\section*{The statistical cost of a gap from total-energy differences}

\subsection*{The gap and the model cell}

The fundamental gap of a cell with $N$ electrons is defined as the energy needed to remove one electron minus the energy released on adding one:
\begin{equation}\label{eq:gap}
\Delta=E(N+1)+E(N-1)-2E(N)\equiv E_+ + E_- - 2E_0 .
\end{equation}
The three total energies refer to the same fixed nuclei, with a uniform compensating background in the charged cells. A quantum Monte Carlo run delivers each energy as an average of random samples, so the estimate of $\Delta$ carries a statistical error. Throughout, ``error'' means the standard deviation of an estimate about its own mean, and $\Delta$ is the gap of the finite cell as the chosen method defines it.

Our cell is a periodic $L\times L$ repeat of monolayer hexagonal boron nitride (hBN), with one boron and one nitrogen atom per primitive cell. We place the $1s$ shells in pseudopotential cores, which leaves three electrons per boron and five per nitrogen, so $N=8L^2$. For $L=9$ the cell holds 162 atoms and $N=648$ electrons. The noise and timing parameters below are assumed, so the resulting sample counts and times belong to a model with the electron count of hBN and are not properties of the material.

\subsection*{Premises}

In variational Monte Carlo a sample is the local energy $(H\Psi)/\Psi$, where $H$ is the Hamiltonian and $\Psi$ a real trial wave function, evaluated at an electron configuration drawn from $\Psi^2$. The derivation applies to this or any other sampler whose output meets five premises.

\begin{enumerate}
\item[P1.] Run $j$, with $j=+,-,0$, yields a stationary sequence of $M_j$ samples with mean $E_j$ and finite variance $s_j^2$. Its estimate $\hat E_j$ is the plain average. The lengths $M_j$ are fixed in advance, counted after equilibration, and treated as continuous when we optimise them.
\item[P2.] The three runs are statistically independent.
\item[P3.] Within a run, samples $k$ steps apart have the correlation coefficient $\phi^k$, where $\phi=e^{-\delta/\tau}$. The step $\delta$ of the random walk and its correlation time $\tau$ are the same for all runs and cell sizes.
\item[P4.] The three runs have the same variance per sample, $s^2=vN$, with $v$ independent of $N$.
\item[P5.] One sample takes a processor time $t$ that is the same in the three runs and proportional to $N^3$.
\end{enumerate}

The proportionality in P4 follows if the noise is local. Write a sample as a sum of contributions from the $n=L^2$ primitive cells at positions $\mathbf R_a$. Suppose that the covariance of two contributions is a function $C$ of their separation, that this function is the same for all cell sizes considered, and that it vanishes beyond a range shorter than half the cell width. Each primitive cell then adds the same amount to the variance:
\begin{equation}\label{eq:local}
s^2=\sum_{a,b}C(\mathbf R_a-\mathbf R_b)=n\sum_{\mathbf R}C(\mathbf R)=vN,
\qquad v=\frac18\sum_{\mathbf R}C(\mathbf R).
\end{equation}

\subsection*{From samples to the error of the gap}

The variance of an average is the sum of the covariances of all pairs of samples, divided by the square of their number. Under P3 the sum is geometric:
\begin{equation}\label{eq:serial}
\operatorname{var}\hat E_j=\frac{s_j^2}{M_j^2}\sum_{a,b=1}^{M_j}\phi^{|a-b|}
=\frac{s_j^2}{M_j}\left[g-\frac{2\phi\,(1-\phi^{M_j})}{M_j(1-\phi)^2}\right],
\end{equation}
where
\begin{equation}\label{eq:g}
g=\frac{1+\phi}{1-\phi}=\coth\frac{\delta}{2\tau}.
\end{equation}
The second term in the bracket, relative to the first, is less than $1/[M_j\sinh(\delta/\tau)]$. We take runs long enough to drop it, so that $\operatorname{var}\hat E_j=gs_j^2/M_j$. Thus $g$ successive samples count as one independent sample, and $g=1$ for uncorrelated samples.

By P2 the variances of the three energies add, each multiplied by the square of its weight in Eq.~\eqref{eq:gap}. The weights are $c_+=c_-=1$ and $c_0=-2$, so with P4
\begin{equation}\label{eq:var}
\operatorname{var}\hat\Delta=gs^2\left(\frac1{M_+}+\frac1{M_-}+\frac4{M_0}\right).
\end{equation}
The neutral energy enters with a factor 4 because one estimate is doubled, and its error is doubled with it.

\subsection*{The best division of the samples}

We now divide a total $M=\sum_jM_j$ so as to minimise the variance. To cover unequal variances and other weights as well, define $a_j=|c_j|s_j\sqrt g$ and $A=\sum_ja_j$. For any number of independent runs,
\begin{equation}\label{eq:square}
\operatorname{var}\hat\Delta=\sum_j\frac{a_j^2}{M_j}
=\frac{A^2}{M}+\sum_jM_j\left(\frac{a_j}{M_j}-\frac AM\right)^2 ,
\end{equation}
as expanding the square confirms. The last sum cannot be negative, and it vanishes when every bracket does. The minimum is therefore
\begin{equation}\label{eq:opt}
\operatorname{var}\hat\Delta=\frac{A^2}{M}
\qquad\text{at}\qquad M_j=M\,\frac{a_j}{A}.
\end{equation}
Each run receives samples in proportion to the magnitude of its weight times its standard deviation. Under P4, $A=4s\sqrt g$, which gives
\begin{equation}\label{eq:best}
M_+:M_-:M_0=1:1:2,\qquad \operatorname{var}\hat\Delta=\frac{16\,gs^2}{M}.
\end{equation}
For a target error $\sigma$, the required samples and processor time $T$ are
\begin{equation}\label{eq:cost}
M=\frac{16\,g\,vN}{\sigma^2},\qquad T=Mt\propto\frac{N^4}{\sigma^2}.
\end{equation}
The first relation holds for long runs under P1 to P4, and the second needs P5 as well.

The growth of $M$ with $N$ arises because the gap is a difference of whole-cell energies. The energy per electron, $\hat E_0/N$, has the variance $gv/(NM_0)$, which falls as the cell grows. The gap is not divided by $N$, and it retains the noise of all the electrons although the runs differ by a single one.

Giving the charged runs the variances $v(N\pm1)$ in place of $vN$ would multiply $M$ by
\begin{equation}\label{eq:pm}
\frac{\left(\sqrt{N+1}+\sqrt{N-1}+2\sqrt N\right)^2}{16N}=1-\frac1{8N^2}+O(N^{-4}).
\end{equation}
For our cell this is a relative change of $3.0 \times 10^{-7}$, and we keep P4 as stated.

\subsection*{The baseline}

Assume $v=20$~eV$^2$, $\delta/\tau=0.2$, and $t=1$~s on one processor core for the $9\times9$ cell. Set the target error to $\sigma=50$~meV. A single sample then scatters by $s=114$~eV, and Eq.~\eqref{eq:g} gives $g=10.03$. Equation~\eqref{eq:cost} yields the baseline budget
\begin{equation}\label{eq:base}
M_b=8.32 \times 10^{8},\qquad T_b=2.31 \times 10^{5}\ \text{core-hours}.
\end{equation}
Each charged run takes $2.08 \times 10^{8}$ samples and reaches an error of 25~meV. The neutral run takes $4.16 \times 10^{8}$ samples and reaches 17.7~meV. After weighting, each charged run supplies one quarter of the variance of the gap, and the neutral run supplies one half. The relative size of the term dropped from Eq.~\eqref{eq:serial} is below about $2.4 \times 10^{-8}$ in all three runs.

\subsection*{The question}

Let $Q$ be the number of new samples needed to reach the same error $\sigma$ after a change, divided by $M_b$. For each change below, starting from the baseline and holding everything else fixed, is $Q$ above or below one, and by how much?

\begin{enumerate}
\item The cell grows to $12\times12$.
\item The step $\delta$ is halved.
\item The samples are divided equally among the three runs.
\item The variance of both charged runs rises by an assumed factor of 2.
\item A neutral run as long as the whole baseline budget is already stored.
\item The wanted quantity becomes the shift of the gap under strain.
\item The three runs share part of their noise, with an assumed correlation coefficient of 0.9.
\end{enumerate}

When all samples are new and are divided in fixed proportions, the variance is inversely proportional to $M$. In those cases, spending $M_b$ samples after the change gives the error $\sigma\sqrt Q$.

\subsection*{Change 1: a larger cell}

\emph{Reasoning.} The added primitive cells bring added noise, while the gap still involves one electron, so $Q>1$. The variance follows the area of the cell. The side grows by one third, so the sample count should somewhat less than double. Each sample also becomes dearer, so the time must rise by a larger factor than the count.

\emph{Calculation.} With $L'=12$ the cell holds $N'=1152$ electrons. Equation~\eqref{eq:cost} gives
\begin{equation}\label{eq:size}
Q=\frac{N'}{N}=\left(\frac{L'}{L}\right)^2=1.78,\qquad
\frac{T}{T_b}=\left(\frac{L'}{L}\right)^8=9.99.
\end{equation}
One third more side length thus costs about ten times the processor time. If the number of samples is kept at $M_b$, the error grows in proportion to $L'$, to 66.7~meV. If the time is kept at $T_b$, fewer samples fit into it, and the error grows as $L'^4$, to 158~meV.

\subsection*{Change 2: a halved step}

\emph{Reasoning.} We hold $\tau$, $v$ and $t$ fixed. Successive samples now resemble each other more closely, so $Q>1$. Twice as many samples cover the same number of correlation times as before, and they supply intermediate points in addition. Because $\delta$ is smaller than $\tau$, these points largely repeat their neighbours, so we expect $Q$ just below two.

\emph{Calculation.} In Eq.~\eqref{eq:cost} the change acts through $g$. Put $x=\delta/(2\tau)$ for the original step and use $\coth(x/2)=(1+\cosh x)/\sinh x$:
\begin{equation}\label{eq:step}
Q=\frac{\coth(x/2)}{\coth x}=1+\frac1{\cosh x}=1.995.
\end{equation}
The factor $g$ rises to 20.02. Equation~\eqref{eq:step} lies between one and two for every positive $x$. It tends to one for $\delta\gg\tau$, where the samples remain uncorrelated after the step is halved.

\subsection*{Change 3: equal run lengths}

\emph{Reasoning.} We leave the minimum, so $Q>1$. The charged shares rise from $1/4$ to $1/3$ and the neutral share falls from $1/2$ to $1/3$, so each departs from its best value by one third of that value. The excess variance in Eq.~\eqref{eq:square} is quadratic in these departures, which suggests a penalty near $(1/3)^2=1/9$.

\emph{Calculation.} Give the neutral run a fraction $f$ of the samples and divide the rest evenly. Equation~\eqref{eq:var} becomes
\begin{equation}\label{eq:split}
\operatorname{var}\hat\Delta=\frac{gs^2}{M}\left(\frac4{1-f}+\frac4f\right),
\qquad Q=\frac1{4f(1-f)}=\frac1{1-(1-2f)^2}.
\end{equation}
At $f=1/3$ the coefficient 16 of Eq.~\eqref{eq:best} is replaced by 18, so $Q=9/8$. The penalty is 12.5\,\%, and the estimate $1/9$ is the leading term $(1-2f)^2$ of its expansion. At the baseline budget the error becomes 53.0~meV. Since Eq.~\eqref{eq:split} is symmetric about $f=1/2$, any neutral share between $1/3$ and $2/3$ costs at most one eighth more than the optimum.

\subsection*{Change 4: noisier charged runs}

\emph{Reasoning.} We relax P4 to $s_+=s_-=rs$ and $s_0=s$, with $r^2=2$. The charged runs supplied half of the baseline variance. Doubling that half gives $Q=3/2$ if the division stays at $1:1:2$. Moving samples towards the noisier runs must recover something, but the quadratic minimum found in Change 3 suggests that it will be little. We expect $Q$ slightly below $3/2$.

\emph{Calculation.} Now $A=2(1+r)s\sqrt g$. By Eq.~\eqref{eq:opt} the best division is $r:r:2$, and
\begin{equation}\label{eq:noisy}
Q=\frac{(1+r)^2}{4}=1.457.
\end{equation}
The neutral share drops to $1/(1+r)$, or 41.4\,\%. Keeping the old division would give $Q=(1+r^2)/2$, which is larger by $(r-1)^2/4=0.043$. Redistribution thus saves 2.9\,\% of the samples, whereas restoring the original variance of the charged runs would save a further 31\,\% of what remains.

Both curves of the sample count against the neutral share $f$ have a broad minimum, so a moderately wrong division costs little. They show $Q=[r^2/(1-f)+1/f]/4$ for $r=1$ and for $r^2=2$, with the remaining samples divided evenly between the charged runs and all other parameters at their baseline values. The added noise moves the minimum only from $f=1/2$ to $f=0.414$, but lifts it from $Q=1$ to $Q=1.457$.

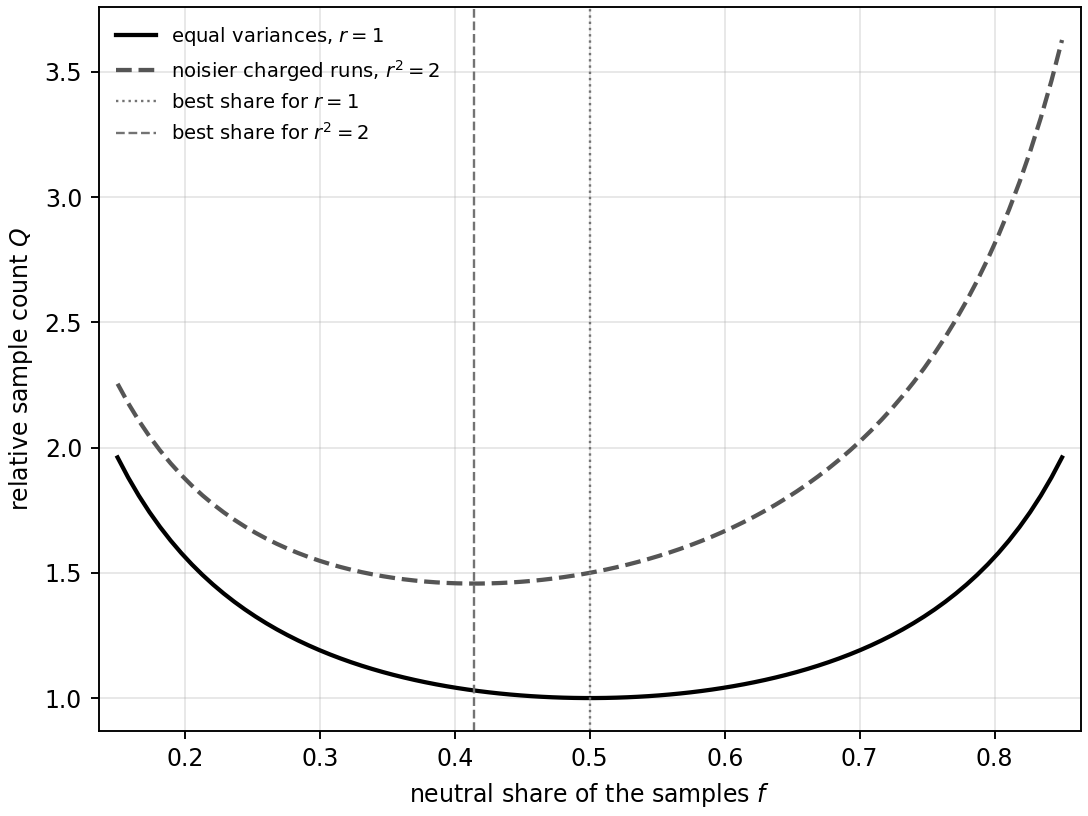

\subsection*{Change 5: a stored neutral run}

\emph{Reasoning.} The new samples all go to the charged runs, so $Q<1$. A stored run of length $M_b/2$ would leave the two baseline charged runs to be done, giving $Q=1/2$. A neutral energy free of noise would let the charged runs use the whole allowed variance in place of half of it, giving $Q=1/4$. Our stored run lies between these cases, and so should $Q$.

\emph{Calculation.} Let the stored run have $M_0=\kappa M_b$ samples and be independent of the new runs. Each charged run receives $QM_b/2$ samples. Inserting these lengths and $gs^2=\sigma^2M_b/16$ into Eq.~\eqref{eq:var}, and requiring the variance to equal $\sigma^2$, gives
\begin{equation}\label{eq:stored}
\frac1{4Q}+\frac1{4\kappa}=1,\qquad Q=\frac{\kappa}{4\kappa-1}.
\end{equation}
For $\kappa=1$ we obtain $Q=1/3$, or $2.77 \times 10^{8}$ new samples. The requirement diverges as $\kappa$ falls to $1/4$. At or below that length, the neutral run by itself uses up the allowed variance, and no finite amount of sampling in the charged runs reaches the target.

\subsection*{Change 6: the shift of the gap under strain}

\emph{Reasoning.} The wanted quantity is $D=\Delta_{\mathrm{strained}}-\Delta_{\mathrm{unstrained}}$. We take six independent runs and assume that strain leaves $v$, $g$ and $t$ unchanged. Two gaps must be computed, which doubles the count. Their variances add, so each gap must have half the allowed variance, which doubles the count again. We expect $Q=4$.

\emph{Calculation.} The six weights are $1,1,-2$ and $-1,-1,2$. Their magnitudes sum to 8, so $A=8s\sqrt g$, and Eq.~\eqref{eq:opt} gives
\begin{equation}\label{eq:shift}
\operatorname{var}\hat D=\frac{64\,gs^2}{M},\qquad Q=4 .
\end{equation}
The size of the shift does not appear in this variance, so a small shift has the same absolute error as a large one. Tightening the target for the shift to $\sigma_D=20$~meV raises the budget to $4(\sigma/\sigma_D)^2=25$ times the baseline, or $5.78 \times 10^{6}$ core-hours.

\subsection*{Change 7: shared noise}

\emph{Reasoning.} We replace P2 by a model with three runs of equal length $M/3$ and unchanged means and cost per sample. The noise of each sample is the sum of a part common to the three runs, with variance $\rho s^2$, and a private part, with variance $(1-\rho)s^2$. The four noise sequences are mutually independent, and each obeys P3. The weights in Eq.~\eqref{eq:gap} sum to zero, so the common part cancels from the gap. The fraction $1-\rho$ of the variance survives, and the equal run lengths bring the factor $9/8$ of Change 3. For $\rho=0.9$ we expect $Q$ a little above one tenth.

\emph{Calculation.} Each energy estimate has the variance $3gs^2/M$, and each pair has the covariance $3\rho gs^2/M$. The squares of the weights sum to 6, and their products over the three distinct pairs sum to $1-2-2=-3$. Hence
\begin{equation}\label{eq:shared}
\operatorname{var}\hat\Delta=\frac{3gs^2}{M}\,(6-6\rho),\qquad
Q=\frac98\,(1-\rho)=0.1125.
\end{equation}
This scheme beats the best independent runs when $\rho>1/9$. At fixed $\rho$ the sample count still grows as $N$. If instead the private variance $u=(1-\rho)s^2$ is independent of $N$, the count is $M=18gu/\sigma^2$ at every cell size. Within this model, removing the growth with $N$ therefore requires $1-\rho$ to fall at least as fast as $1/N$.

\subsection*{The responses compared}

The table collects the requirements for an error of 50~meV in the model cell.

\begin{center}
\begin{tabular}{lccc}
\hline
Case & $Q$ & New samples & Core-hours\\
\hline
Baseline & 1 & $8.32 \times 10^{8}$ & $2.31 \times 10^{5}$\\
1. Larger cell & 1.78 & $1.48 \times 10^{9}$ & $2.31 \times 10^{6}$\\
2. Halved step & 1.995 & $1.66 \times 10^{9}$ & $4.61 \times 10^{5}$\\
3. Equal lengths & 1.125 & $9.36 \times 10^{8}$ & $2.60 \times 10^{5}$\\
4. Noisier charged runs & 1.457 & $1.21 \times 10^{9}$ & $3.37 \times 10^{5}$\\
5. Stored neutral run & 0.333 & $2.77 \times 10^{8}$ & $7.71 \times 10^{4}$\\
6. Shift under strain & 4 & $3.33 \times 10^{9}$ & $9.25 \times 10^{5}$\\
7. Shared noise & 0.1125 & $9.36 \times 10^{7}$ & $2.60 \times 10^{4}$\\
\hline
\end{tabular}
\end{center}

Among these changes the shift under strain needs the most samples, while the larger cell needs the most time, because it also raises the cost of each sample. Cell size and shared noise act on separate factors of the cost, so their effects multiply. By Eqs.~\eqref{eq:size} and \eqref{eq:shared}, the $12\times12$ cell reaches the target error within the baseline time when
\begin{equation}\label{eq:even}
\frac98\,(1-\rho)\left(\frac{L'}{L}\right)^8\le1,
\qquad\text{that is,}\qquad \rho\ge0.911.
\end{equation}